Hi Nandini,

For your gauge-parameter scan at photon mass $M=0.5m$: start at $\xi\approx 700$ or above, and you can replace the loop integral by the logarithm with an error below 1% for each fourfold step in $\xi$. For other photon masses, the condition is $\sqrt{\xi}\,M\gtrsim 13m$, with $m$ the electron mass.

The formula I mean is the large-$\xi$ change in the curvature of the one-loop self-energy $\Sigma(w)$, for an electron at rest with energy $w$:

$$\Delta\frac{d^2\Sigma}{dw^2}\bigg|_{w=m}\simeq-\frac{3\alpha}{4\pi m}\left(\frac{m^2}{M^2}-\frac{m^2}{\Lambda^2}\right)\ln\frac{\xi_2}{\xi_1}$$

Here $\Lambda=20m$ is the Pauli–Villars photon mass. The formula predicts changes only, so the red line in panel (a) had its height fixed at $\xi=10^4$. The test is whether the black curve has the same slope. Panel (b) measures that directly, as the percentage by which the true growth over a fourfold step falls short of the logarithm.

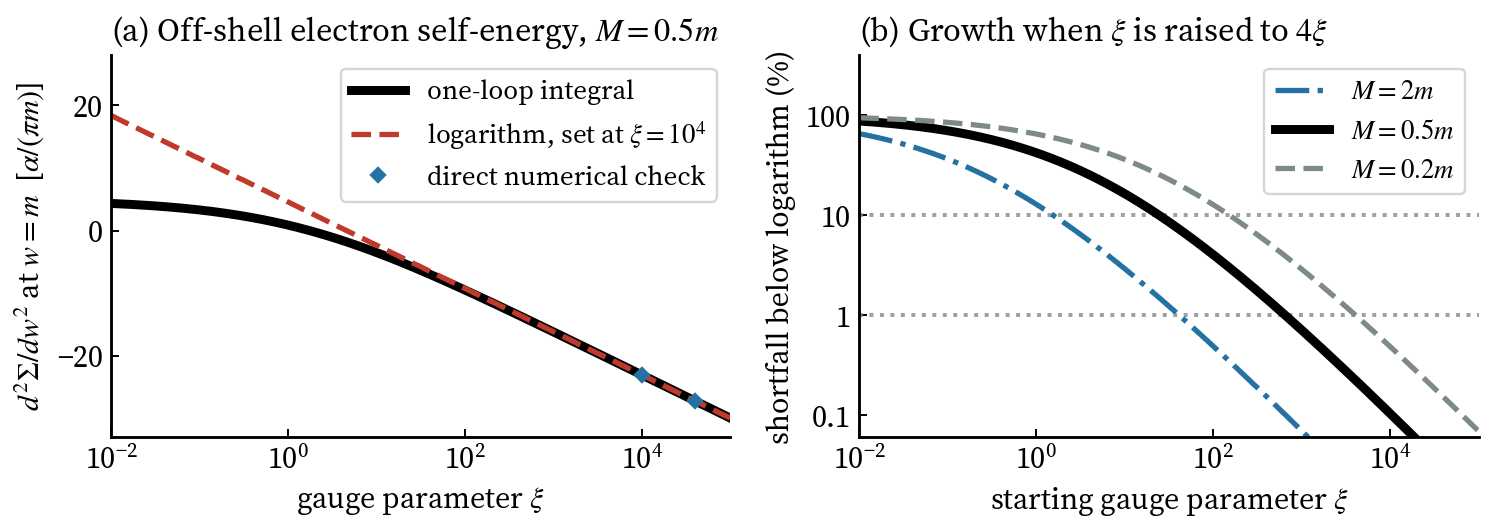

The 1% limit for your mass is where the black curve in (b) meets the lower dotted line. To get the rule for other masses, read off where the blue and grey curves meet that same line, and multiply each $\xi$ by its own $M^2/m^2$. The crossings are spread over about two decades, yet all three products come out near 160, whose square root is the 13 above. On the upper dotted line the products are near 6, so 10% accuracy needs only $\sqrt{\xi}\,M\gtrsim2.5m$.

The collapse has a simple origin. The $k_\mu k_\nu$ part of the photon propagator contains a pole at mass $\sqrt{\xi}\,M$, and the logarithm comes from expanding the electron propagator at loop momenta well above $m$. What has to be large is therefore $\sqrt{\xi}\,M/m$, not $\xi$ itself. A light photon postpones the simple regime, which is why the grey curve lies furthest to the right. I'd trust the rule for masses in the range drawn, $0.2m$ to $2m$, all well below $\Lambda$.

Two things for planning the scan:

- **Tolerance is expensive.** Going from 10% to 1% costs a factor of about 25 in $\xi$, not 10. If you had meant to start at $\xi=100$, read the black curve there. That accuracy will expose a wrong factor of 2 in the coefficient, but it won't support a 1% comparison.
- **Longer steps are safer.** For a sixteenfold step, the percentage error is the average of the readings at $\xi$ and $4\xi$, because both fourfold steps have the same predicted growth. It is therefore smaller than the reading at the starting point alone.

In both cases the sign of the error is known: the formula overstates the size of the change. You can see why at the left of panel (a), where the black curve flattens while the red line keeps climbing.

If you want one benchmark for your code, use the two blue diamonds. They come from a separate direct integration, which gives a change of $-4.152$ between $\xi=10^4$ and $4\times10^4$, in units of $\alpha/(\pi m)$; the formula gives $-4.156$. The difference is 0.1%, and the black curve in (b) should show you the same at $\xi=10^4$.

None of this $\xi$ dependence reaches the S-matrix. The scan tests your off-shell self-energy, so keep a separate check that the pole position stays put as $\xi$ changes.

Best,
Tomasz